# Testing tool variance with only four polishers: which null law for the likelihood ratio?

**Question.** I have four polishers, treated as a random draw from a larger population of tools, and 6 wafers from each. The mean oxide removals per polisher are 196.5, 198.5, 201.0 and 204.0 nm. The pooled standard deviation within polishers is 4 nm. I want to test whether the tool-to-tool variance is zero, at level $\alpha$ = 0.05, with a likelihood-ratio statistic. Which distribution turns the statistic into a p-value, and do these data show a tool variance?

---

## Answer

For positive values of the statistic, halve the p-value of the chi-square law with 1 degree of freedom. That is the limit for many polishers. With four polishers and equal wafer counts, the F distribution gives the p-value without a limit. Both reject zero tool variance here, while the unhalved chi-square p-value does not.

### Model and statistic

Let $a$ be the number of polishers and $n\ge 2$ the number of wafers on each. The model is

$$y_{ij}=\mu+b_i+e_{ij},\qquad b_i\sim N(0,\sigma_b^2),\quad e_{ij}\sim N(0,\sigma^2),$$

with all $b_i$ and $e_{ij}$ independent. The hypothesis is $\sigma_b^2=0$, against $\sigma_b^2>0$. Define

$$S_A=n\sum_i(\bar y_i-\bar y)^2,\qquad S_E=\sum_{ij}(y_{ij}-\bar y_i)^2,$$

$$\nu_1=a-1,\qquad \nu_2=a(n-1),\qquad N=\nu_1+\nu_2,\qquad \lambda=\sigma^2+n\sigma_b^2 .$$

Each polisher mean has variance $\lambda/n$. Hence $S_A/\lambda$ and $S_E/\sigma^2$ are independent chi-square variables with $\nu_1$ and $\nu_2$ degrees of freedom. I use the restricted likelihood, which is free of $\mu$. Up to a constant,

$$D(\lambda,\sigma^2)=-2\ln L=\nu_1\ln\lambda+\nu_2\ln\sigma^2+\frac{S_A}{\lambda}+\frac{S_E}{\sigma^2},\qquad \lambda\ge\sigma^2 .$$

Without the constraint, the minimum of $D$ lies at the mean squares $M_A=S_A/\nu_1$ and $M_E=S_E/\nu_2$. Write $F=M_A/M_E$.

- If $F>1$, this point satisfies the constraint and is the estimate.
- If $F\le1$, the constrained minimum lies on $\lambda=\sigma^2$. The reason is that $D$ is strictly convex in $(1/\lambda,1/\sigma^2)$ and the allowed region $1/\lambda\le1/\sigma^2$ is convex.

Under the hypothesis, the common variance estimate is $(S_A+S_E)/N$. The statistic $T$ is the minimum of $D$ under the hypothesis minus its minimum over the allowed region:

$$T=\begin{cases}N\ln\dfrac{\nu_1F+\nu_2}{N}-\nu_1\ln F, & F>1,\\ 0,& F\le 1.\end{cases}$$

For the data, $\nu_1$ = 3 and $\nu_2$ = 20. The mean squares are $M_A$ = 63 nm² and $M_E$ = 16 nm², so $F$ = 3.94 and $T$ = 3.35.

### Wrong attempt: the ordinary chi-square law

**This attempt is wrong; its conclusion must not be used.**

> 1. The hypothesis fixes one parameter, $\sigma_b^2=0$.
> 2. By Wilks' theorem, $T$ therefore has a chi-square limit with 1 degree of freedom.
> 3. The p-value is $P(\chi^2_1\ge T)$ = 0.0673.
> 4. This exceeds 0.05, so the data do not show a tool variance at this level.

### The symptom

For $F>1$, differentiation gives

$$\frac{dT}{dF}=\frac{\nu_1\nu_2(F-1)}{F(\nu_1F+\nu_2)}>0 .$$

So a larger $T$ means a larger $F$, and for the observed values the events "$T$ at least as large as observed" and "$F$ at least as large as observed" are the same event. Under the hypothesis $\lambda=\sigma^2$, and $F$ is a ratio of two independent chi-square variables, each divided by its degrees of freedom. It therefore follows the $F_{\nu_1,\nu_2}$ distribution, which gives this event the probability 0.0233. The attempt gave it 0.0673.

A second symptom shows that the fault lies in the form of the law. Under the hypothesis,

$$P(T=0)=P(F\le1),$$

which is 0.587 for four polishers. A chi-square variable with 1 degree of freedom equals zero with probability zero.

### The faulty line

Line 2 is at fault. Wilks' theorem requires the hypothesised value to be an interior point of the parameter space. A variance cannot be negative, so $\sigma_b^2=0$ is on the boundary. Data with $F<1$ would pull an unconstrained estimate of $\sigma_b^2$ below zero. The constraint holds it at zero, and $T$ vanishes.

### The mended derivation

Let $a\to\infty$ with $n$ fixed, and let the hypothesis be true. Then $M_A/\sigma^2$ and $M_E/\sigma^2$ are independent averages of squared standard normal variables. Both have mean 1, and their variances are $2/\nu_1$ and $2/\nu_2$. Their difference has variance

$$\frac{2}{\nu_1}+\frac{2}{\nu_2}=\frac{2N}{\nu_1\nu_2}.$$

Since $F-1=(M_A-M_E)/M_E$ and $M_E/\sigma^2\to1$ in probability, the central limit theorem and Slutsky's theorem give

$$Z_a=\sqrt{\frac{\nu_1\nu_2}{2N}}\,(F-1)\;\longrightarrow\;Z\sim N(0,1)$$

in distribution.

Next, relate $T$ to $Z_a$. For $1\le x\le F$,

$$N\le x(\nu_1x+\nu_2)\le NF^2 .$$

Put these bounds into the derivative of $T$ and integrate from 1 to $F$. For $F>1$ this yields

$$\frac{Z_a^2}{F^2}\le T\le Z_a^2 .$$

Because $F\to1$ in probability, the two bounds merge. For $F\le1$, $T=0$. Together,

$$T\longrightarrow[\max(Z,0)]^2 .$$

The negative half of the normal distribution is sent to zero, and the positive half is squared. For $t>0$,

$$P(T\ge t)\to P(Z\ge\sqrt t)=\tfrac12P(\chi^2_1\ge t),\qquad P(T=0)\to\tfrac12 .$$

**The limit is an equal mixture of a point mass at 0 and a chi-square law with 1 degree of freedom.** For an observed $T>0$ the p-value is half the ordinary one. For an observed $T=0$ it is 1.

The same argument covers other models with one variance component $\theta\ge0$ tested at zero, under these premises:

- the number of independent groups grows;
- the nuisance parameters are interior points of their range;
- the estimates are consistent;
- the log-likelihood $\ell$ has a regular quadratic expansion, one-sided in $\theta$, with positive definite information.

Let $I$ be the information on $\theta$ that remains after the nuisance parameters are fitted, and set $u=\theta\sqrt I\ge0$. After maximisation over the nuisance parameters,

$$2[\ell(u)-\ell(0)]=2Zu-u^2+o_p(1),$$

where $Z$ is standard normal in the limit. The maximum over $u\ge0$ is at $u=\max(Z,0)$, and its value is again $[\max(Z,0)]^2$.

For the four polishers, the three p-values are:

| Null law | p-value | Decision at $\alpha$ = 0.05 |
|---|---:|---|
| Ordinary chi-square (wrong) | 0.0673 | do not reject |
| Half-and-half limit | 0.0336 | reject |
| F distribution | 0.0233 | reject |

The data therefore do show a tool variance at the chosen level.

The three null laws are compared by the p-value each gives for the same $F$, with 4 polishers and 6 wafers on each held fixed. At the observed $F$ = 3.94, the ordinary chi-square curve is still above $\alpha$ = 0.05, while the other two are already below it.

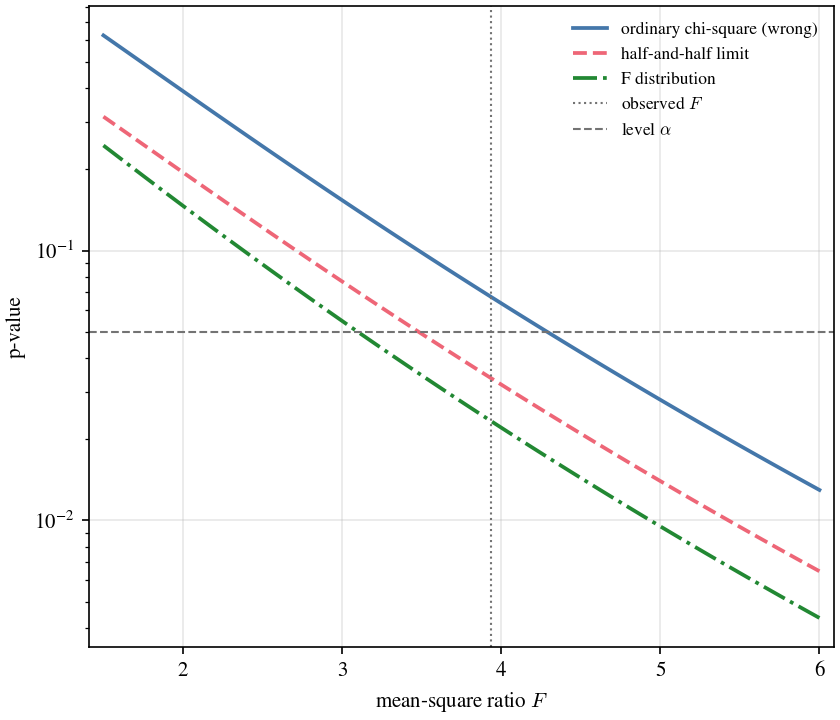

### Size of the error

The ordinary p-value is 2.88 times the F p-value. This ratio splits into two factors: 2 from the missing half, and 1.44 from using a many-polisher limit with four polishers. The halving removes the first factor. The F distribution removes both.

The effect on power follows from the cutoffs. For $\alpha<\tfrac12$, the half-and-half cutoff $t$ solves $\tfrac12P(\chi^2_1\ge t)=\alpha$, while the ordinary one solves $P(\chi^2_1\ge t)=\alpha$. Each cutoff in $T$ corresponds to one cutoff $f$ in $F$, and $P(F_{\nu_1,\nu_2}\ge f)$ is the actual false-alarm probability.

If the tool variance is not zero, $F/(1+n\sigma_b^2/\sigma^2)$ follows the $F_{\nu_1,\nu_2}$ distribution. The power is therefore

$$P\!\left(F_{\nu_1,\nu_2}\ge\frac{f}{1+n\sigma_b^2/\sigma^2}\right).$$

For an assumed ratio $\sigma_b/\sigma$ = 0.75, the four-polisher plan gives:

| Cutoff from | $T$ cutoff | $F$ cutoff | False-alarm probability | Power |
|---|---:|---:|---:|---:|
| Ordinary chi-square (wrong) | 3.84 | 4.29 | 0.0172 | 0.422 |
| Half-and-half limit | 2.71 | 3.48 | 0.0351 | 0.511 |
| F distribution | 2.17 | 3.10 | 0.0500 | 0.558 |

In this model, the slip costs 8.89 percentage points of power against the half-and-half cutoff and 13.7 points against the F cutoff.

The approach to the limit can be followed with the same F calculation, keeping 6 wafers per polisher:

| Polishers | $P(T=0)$ | False alarms, half-and-half cutoff | False alarms, ordinary cutoff |
|---:|---:|---:|---:|
| 4 | 0.587 | 0.0351 | 0.0172 |
| 20 | 0.532 | 0.0431 | 0.0212 |
| 100 | 0.514 | 0.0467 | 0.0232 |
| limit | 1/2 | 0.05 | 0.0250 |

More polishers bring the half-and-half test to its nominal level. They do not repair the ordinary chi-square test, whose false-alarm probability tends to half the nominal level. For this balanced plan with four polishers, report the F p-value, 0.0233.